# Irreversible Langmuir uptake under a constant precursor flux

## Statement

A flat, initially bare surface receives a precursor at constant partial pressure $p$ and temperature $T$. A molecule that strikes it reacts with probability $\beta_0(1-\theta)$ and stays bound. After a pulse of duration $t$ the coverage is

$$
\theta = 1-e^{-x},\qquad x=\frac{\beta_0\,p\,t}{N_s\sqrt{2\pi m k_B T}} .\tag{1}
$$

Here $m$ is the mass of the molecule, $k_B$ is Boltzmann's constant, and $N_s$ is the number of precursor molecules bound per area at saturation. The coverage $\theta$ is the bound density $N$ divided by $N_s$, so $N=N_s\theta$. The dimensionless number $x$ is called the exposure.

If a change of conditions multiplies the exposure by $r$, the new coverage $\theta'$ follows from the old one:

$$
1-\theta'=(1-\theta)^r .\tag{2}
$$

The coverage responds in the same direction as the exposure, but by a smaller factor. For $x>0$,

$$
\theta<\theta'<r\theta\quad(r>1),\qquad r\theta<\theta'<\theta\quad(0<r<1).\tag{3}
$$

**Premises.** The gas is ideal, and the molecules arriving at the surface have the Maxwell velocity distribution at $T$. Uptake does not deplete the gas. Bound molecules do not desorb, and reaction products neither block nor restore sites. Gas and surface share the temperature $T$.

## Question

A model of TiCl₄ dosing on hydroxylated titania has the following baseline:

| Quantity | Value | Status |
|---|---|---|
| Temperature | 150 °C | given |
| Partial pressure $p$ | 1 Pa | given |
| Pulse duration $t$ | 30 ms | given |
| Molecular mass $m$ | 189.7 amu | given |
| Bare-surface reaction probability $\beta_0$ | 0.01 | assumed |
| Saturation density $N_s$ | 2 nm⁻² | assumed |

Each change below starts from this baseline. Does the coverage rise, fall or stay the same, and by how much? What happens to the bound density?

- **(a)** The partial pressure is doubled.
- **(b)** The temperature is raised to 250 °C at fixed partial pressure, with $\beta_0$ and $N_s$ held fixed.
- **(c)** The temperature is raised by the same amount at fixed number density of the gas, again with $\beta_0$ and $N_s$ held fixed.
- **(d)** The saturation density is halved, with $\beta_0$ held fixed.
- **(e)** The saturation density is halved, with the reactive cross section $\sigma=\beta_0/N_s$ of each open site held fixed.
- **(f)** The pulse is split into two halves separated by a purge that neither removes bound molecules nor restores sites.
- **(g)** The pressure doubling of (a) is repeated on a pulse four times as long. Is the gain in coverage larger or smaller than in (a)?

## Prediction by reasoning

**(a) Coverage rises, but does not double.** Twice as many molecules arrive, so $r=2$. By (2), the open fraction is squared. The gain is

$$
\theta'-\theta=(1-\theta)-(1-\theta)^2=\theta(1-\theta).\tag{4}
$$

The second half of the exposure meets a surface whose open fraction has already shrunk to $1-\theta$, and its yield is reduced by that factor.

**(b) Coverage falls.** At fixed pressure the number density varies as $1/T$, while the mean speed varies as $\sqrt T$. The flux therefore varies as $1/\sqrt T$. With the new temperature $T'$, $r=\sqrt{T/T'}<1$. By (3), the relative loss of coverage is smaller than the relative loss of flux.

**(c) Coverage rises.** The density no longer falls, and the higher speed remains. The factor is $r=\sqrt{T'/T}$, the reciprocal of that in (b). The sign of the temperature response thus depends on which gas variable is held fixed.

**(d) Coverage rises, while the bound density falls by less than half.** The number of arrivals and $\beta_0$ stay the same while $N_s$ is halved. By (1) the exposure doubles, so $r=2$ and the coverage is the same as in (a). The bound density changes by the factor

$$
\frac{N'}{N}=\frac{1}{2}\,\frac{\theta(2-\theta)}{\theta}=1-\frac{\theta}{2}.\tag{5}
$$

For a very short pulse this factor tends to 1: the surface is still almost bare, and the uptake is set by the number of arrivals times $\beta_0$. For a very long pulse it tends to $1/2$, because the uptake is then set by the number of places.

**(e) Coverage stays the same, and the bound density is halved.** Each remaining site is struck as often as before and reacts with the same cross section. Its chance of being filled during the pulse is unchanged. In (1), $\beta_0/N_s=\sigma$ is fixed, hence $r=1$.

**(f) Nothing changes.** The purge leaves the coverage where the first half-pulse brought it, and the second half continues from there. The total exposure is the same, so $r=1$.

**(g) The gain is smaller.** Equation (4) holds with the coverage of the long pulse in place of $\theta$. The function $\theta(1-\theta)$ peaks at $\theta=1/2$ and falls beyond it. The baseline coverage calculated below exceeds $1/2$, and the longer pulse moves it further from the peak.

## Prediction by calculation

With 0 °C equal to 273.15 K, the baseline temperature is 423.15 K. The flux on the surface is

$$
J=\frac{p}{\sqrt{2\pi m k_BT}},
$$

which equals 9300 nm⁻² s⁻¹. The time constant $N_s/(\beta_0J)$ is 21.5 ms. The exposure is $x=$ 1.39, and (1) gives $\theta=$ 0.752.

The table applies the factors $r$ found above. All its results rest on the assumed $\beta_0$ and $N_s$ and belong to the model.

| Case | $r$ | $\theta'$ | $\theta'-\theta$ | Bound density (nm⁻²) |
|---|---|---|---|---|
| Baseline | 1 | 0.752 | 0 | 1.504 |
| (a) pressure doubled | 2 | 0.939 | 0.186 | 1.877 |
| (b) hotter, fixed $p$ | 0.899 | 0.715 | -0.037 | 1.430 |
| (c) hotter, fixed number density | 1.112 | 0.788 | 0.036 | 1.576 |
| (d) $N_s$ halved, fixed $\beta_0$ | 2 | 0.939 | 0.186 | 0.939 |
| (e) $N_s$ halved, fixed $\sigma$ | 1 | 0.752 | 0 | 0.752 |
| (f) pulse split | 1 | 0.752 | 0 | 1.504 |

In (b), the flux falls by 10.1 %, whereas the coverage falls by 4.97 % of its baseline value. This is the damping stated in (3). The baseline coverage is recovered when the exposure is restored, which requires the pulse duration $t/r=t\sqrt{T'/T}$, or 33.4 ms.

In (d), the bound density falls by 37.6 %. In (e), it falls by one half. A lower saturation density therefore does not fix the response by itself; the assumption about $\beta_0$ must be stated with it.

With $N_s$ halved at fixed $\beta_0$, the bound density first follows the baseline and later merges with the curve for fixed $\sigma$, which lies at half the baseline throughout. The curves show the bound density against the pulse duration at 1 Pa and 150 °C, and the vertical line marks the baseline pulse of 30 ms.

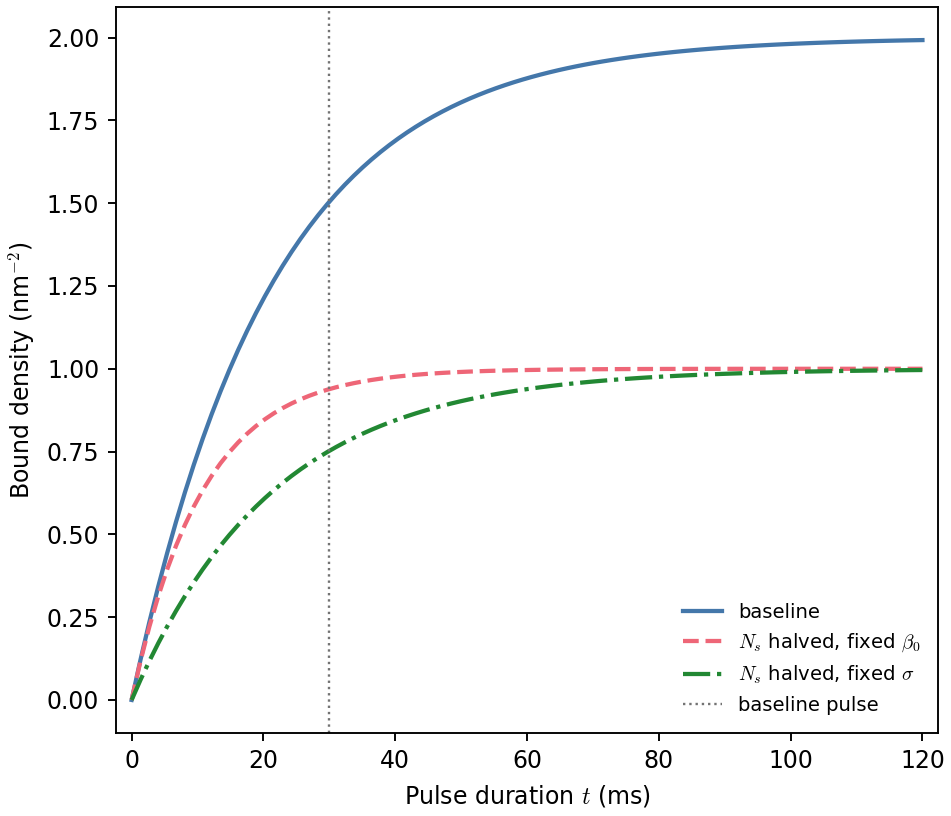

For (g), the fourfold pulse gives the coverage $\theta_L=1-(1-\theta)^4=$ 0.9962 before the pressure is doubled. The doubling adds $\theta_L(1-\theta_L)=$ 0.00376, compared with 0.186 in (a).

## Proofs

**Flux.** Let $n$ be the number density of the gas and $v$ the velocity component toward the surface. The Maxwell distribution gives

$$
J=n\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv
=n\sqrt{\frac{k_BT}{2\pi m}} .
$$

This is the form used in (c). Substituting $n=p/(k_BT)$ gives $J=p/\sqrt{2\pi mk_BT}$, the form used in (b).

**Uptake law.** The bound density grows at the rate of arrivals times the reaction probability:

$$
N_s\frac{d\theta}{dt}=\beta_0J(1-\theta).
$$

Separate the variables and integrate from an initial coverage $\theta_i<1$:

$$
\int_{\theta_i}^{\theta}\frac{du}{1-u}
=\ln\frac{1-\theta_i}{1-\theta}
=\frac{\beta_0Jt}{N_s}=x .
$$

Hence

$$
1-\theta=(1-\theta_i)\,e^{-x}.\tag{6}
$$

For a bare surface $\theta_i=0$, and inserting $J$ gives (1).

**Response factor.** Replacing $x$ by $rx$ in (1) gives $1-\theta'=e^{-rx}=(e^{-x})^r=(1-\theta)^r$, which is (2).

**Damping.** Write $f(x)=1-e^{-x}$. Then $f(0)=0$, $f'(x)=e^{-x}>0$ and $f''(x)=-e^{-x}<0$. The function is increasing, so $\theta'$ lies above $\theta$ for $r>1$ and below it for $0<r<1$. It is also strictly concave and starts at zero, so $f(x)/x$ decreases for $x>0$. For $r>1$ this means

$$
\frac{f(rx)}{rx}<\frac{f(x)}{x},\qquad\text{hence}\qquad f(rx)<r f(x).
$$

For $0<r<1$ both inequalities reverse. Together these statements prove (3).

**Halved saturation density.** With $\beta_0$ fixed, the exposure becomes $2x$, and

$$
\frac{N'}{N}=\frac{(N_s/2)(1-e^{-2x})}{N_s(1-e^{-x})}
=\frac{1+e^{-x}}{2}=1-\frac{\theta}{2},
$$

which is (5). With $\sigma$ fixed, $x=\sigma Jt$ does not contain $N_s$. The coverage is then unchanged, and $N=N_s\theta$ is proportional to $N_s$.

**Split pulse.** The first half-pulse leaves the open fraction $e^{-x/2}$. Applying (6) to the second half gives $1-\theta=e^{-x/2}e^{-x/2}=e^{-x}$, the result of the undivided pulse.

**Gain from doubling.** The derivative of $\theta(1-\theta)$ is $1-2\theta$. It is positive below $\theta=1/2$ and negative above, so the gain in (4) has its maximum $1/4$ at $\theta=1/2$. Since $\theta_L>\theta>1/2$ in the model, the gain in (g) is smaller than in (a).